Range of a charged wall in a dimerised hydrogen chain: a wrong attempt and its repair

My first attempt below is wrong. It treats a charge behind a hard wall as a perturbation confined behind the wall, and so finds a range that grows logarithmically as the tolerance is tightened. The correct range grows as a power.

Model and conventions

I take independent electrons of both spins at zero temperature, with one orthonormal 1s orbital per H atom. Cell m is centred at x = ma and holds atom A at x − d/2 and atom B at x + d/2. The hopping element is −t₁ inside a cell and −t₂ between cells, with 0 < r = t₂/t₁ < 1. The unperturbed on-site energies are zero, and the chemical potential is fixed at zero. An external potential enters through its value at each atom, and the electrons exert no forces on one another.

I assume t₁ = 5 eV, t₂ = 3 eV, a = 2.5 Å, d = 1 Å and a uniform background of relative permittivity εᵣ = 4. All numbers below belong to this model.

A hard wall removes the cells m ≤ 0 and so cuts a weak bond. A point charge +e sits behind it at x = 0.

The density is fixed by the spin-summed density matrix P. I measure its change from the infinite chain by D(m), the largest absolute eigenvalue of the change in the 2 × 2 block of P on cell m. This is the largest change in occupation of any normalised orbital of that cell. The range R is the distance beyond which D stays below the tolerance Δn = 10⁻⁶.

The wrong attempt

With a dimensionless wave number k, the bands are ±E(k), where E² = t₁² + t₂² + 2t₁t₂ cos k. The wall imposes B(0) = 0 on the amplitudes. The filled states of the half chain, for 0 < k < π, are

B(m) = sin(km)/√π,
A(m) = [t₁ sin(km) + t₂ sin(k(m − 1))]/(E√π).

Eliminating A leaves the recurrence of a uniform chain for B, whose sine solutions are complete. A zero-energy state would need A(m + 1) = −A(m)/r, which grows, so the wall binds no state. Reversing the sign of every B amplitude maps filled states onto empty ones, so each atom keeps one electron.

What changes is the bond order p(m) = 2∫₀^π A(m)B(m) dk. Subtracting its m-independent part, the value in the infinite chain, leaves

δp(m) = −(1/π) ∫₀^π [t₁ cos(2km) + t₂ cos(k(2m − 1))]/E dk.   (1)

With z = exp(ik), −δp is the coefficient of z^(−2m) in (1 + r/z)^(1/2) (1 + rz)^(−1/2). Writing b(α, j) for the binomial coefficient and summing over j ≥ 0, I get

δp(m) = −Σ b(1/2, 2m + j) b(−1/2, j) r^(2m + 2j).

Every term contributes positively to δp. Also |b(1/2, n)| ≤ 1/8 for n ≥ 2, and Σ |b(−1/2, j)| r^(2j) = 1/√(1 − r²). Hence

D(m) ≤ n₀ exp(−2qx),   q = (1/a) ln(t₁/t₂),   n₀ = 1/[8√(1 − r²)].   (2)

Here q = 0.204 Å⁻¹ and n₀ = 0.156. Now I add the charge and argue:

The charge lies behind the wall, so whatever its strength it changes no matrix element among the cells m ≥ 1.   (3)

Then (2) still applies, and R is at most

R₀ = (1/2q) ln(n₀/Δn) = 29.3 Å.   (4, wrong for the charged wall)

The symptom

I let t₂ go to zero. The bound (2) then vanishes in every cell, which says that a row of separate H₂ molecules stays unpolarised next to a charge. But an electron has the potential energy

V(x) = −C/x,   C = e²/(4πε₀εᵣ) = 3.60 eV Å,

so the two atoms of a molecule differ in energy by 2w = Cd/(x² − d²/4). Let s be half the population of A minus half that of B, so that D ≥ |s|. The two-level problem gives

s = w/√(w² + t₁²) → Cd/(2t₁x²) at large x.   (5)

This is a power law. To see whether it survives at the assumed t₂, I diagonalise a chain of 30 cells with V on every atom:

m | bound (2) | s | m²s
5 | 9.45 × 10⁻⁴ | 0.00502 | 0.125
10 | 5.71 × 10⁻⁶ | 0.00111 | 0.111
15 | 3.45 × 10⁻⁸ | 4.82 × 10⁻⁴ | 0.108
20 | 2.09 × 10⁻¹⁰ | 2.69 × 10⁻⁴ | 0.108

In every row s exceeds the supposed bound, and m²s levels off.

A closed gap would also give a power: at t₁ = t₂, (1) becomes δp = 2/[π(4m − 1)], the 1/x Friedel tail of a metal sampled once per cell. That is not the cause here. The strong bonds alone give levels ±t₁, the weak bonds shift them by at most t₂, and V shifts them by at most C/(a − d/2) = 1.80 eV. This is less than t₁ − t₂ = 2 eV, so no level reaches the chemical potential.

The faulty line

It is (3). I confused the position of the source with the region where its potential acts. The wall stops the electrons, but V changes the on-site energy of every remaining atom. Equations (1), (2) and (4) hold for an uncharged wall, together with a potential of any strength that vanishes on the cells m ≥ 1. With the charge present, a distant cell is perturbed where it stands.

The mended derivation

For x ≫ a and x ≫ 1/q, I expand V about the centre of a cell. The constant term moves no level across the chemical potential and leaves P unchanged. I treat the slope g = C/x² to first order, taking ga and g/q small against t₁ − t₂.

With Bloch phases referred to the atomic positions, the element of the Hamiltonian between A and B is

−exp(ikd/a) [t₁ + t₂ exp(−ik)] = −E exp(iθ).

Differentiating the phase defines a length

ℓ(k) = a dθ/dk = d − a/2 + a(t₁² − t₂²)/(2E²).

The filled and empty Bloch vectors are u = (1, exp(−iθ))/√2 and v = (1, −exp(−iθ))/√2, with energies −E and +E. The intraband part of the position operator mixes filled states among themselves and leaves P unchanged. The interband element is ia⟨v|∂u/∂k⟩ = −ℓ/2.

The slope therefore adds to u the vector v with the coefficient g(−ℓ/2)/(−2E) = gℓ/(4E). The weight on A rises by gℓ/(4E), and that on B falls by the same amount. Averaging over k and counting both spins gives

s = κg,   κ = (1/2π) ∫₀^π (ℓ/E) dk = 0.185 Å/eV.   (6)

Inversion about the cell centre reverses g but preserves the bond order and the total population of the cell, so neither changes at first order in g. The curvature of V enters at order x⁻³, g² at order x⁻⁴, and the wall term (2) decays exponentially. To leading order in 1/x, then,

D = κC/x²,   R = √(κC/Δn).   (7)

At t₂ = 0 I have ℓ = d and κ = d/(2t₁), which recovers (5). At the assumed t₂, (7) predicts that m²s tends to κC/a² = 0.107, against 0.108 from the diagonalisation at m = 20.

The size of the error

Equation (7) gives R = 817 Å, or 327 cells. There qR = 167 and g/[q(t₁ − t₂)] = 1.3 × 10⁻⁵, so the premises of the expansion are met. The wrong attempt gave 29.3 Å, or 11.7 cells, too short by a factor of 27.9. Cell 15 lies beyond R₀, yet the diagonalisation shows that its change is at least 482 times the tolerance.

The change in occupation D is plotted on a logarithmic scale against the distance x for the assumed parameters, as the power law (7) and as the bound (2) for the uncharged wall, together with the four values of s from the diagonalisation. The bound falls through the tolerance at R₀ = 29.3 Å. The diagonalised values instead approach the power law, which stays far above the tolerance over the distances shown and reaches it only at 817 Å.

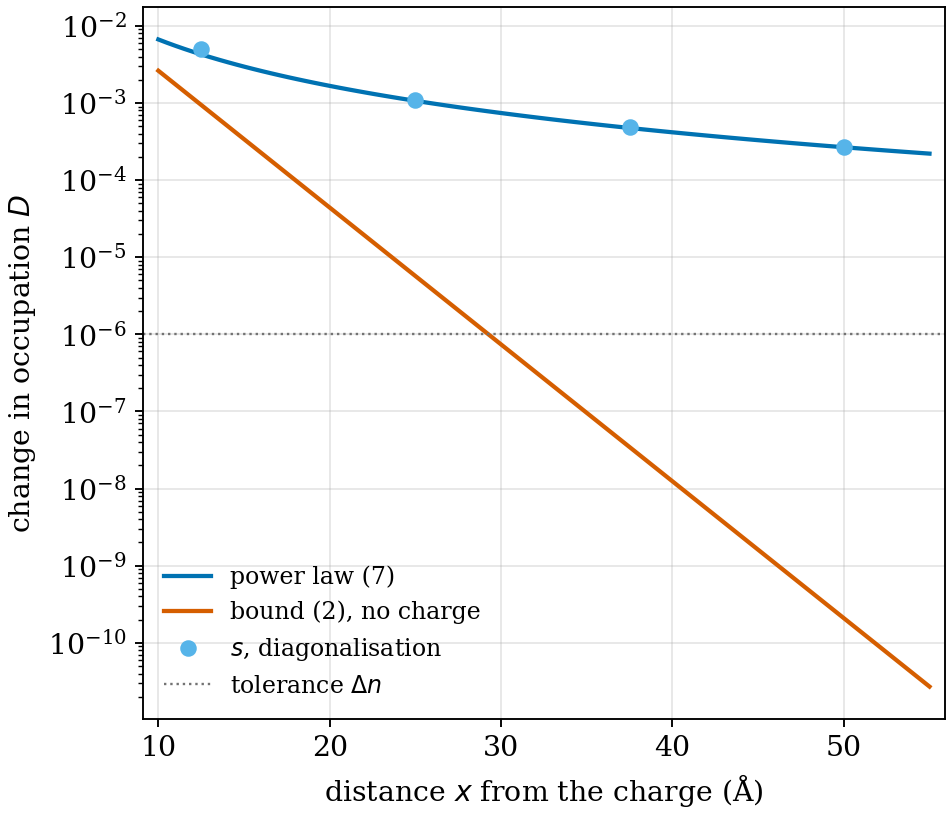

The error grows as the tolerance is tightened. Dividing Δn by 100 adds (1/2q) ln 100 = 11.3 Å to R₀, whereas it multiplies the true range by 10, to 817 nm.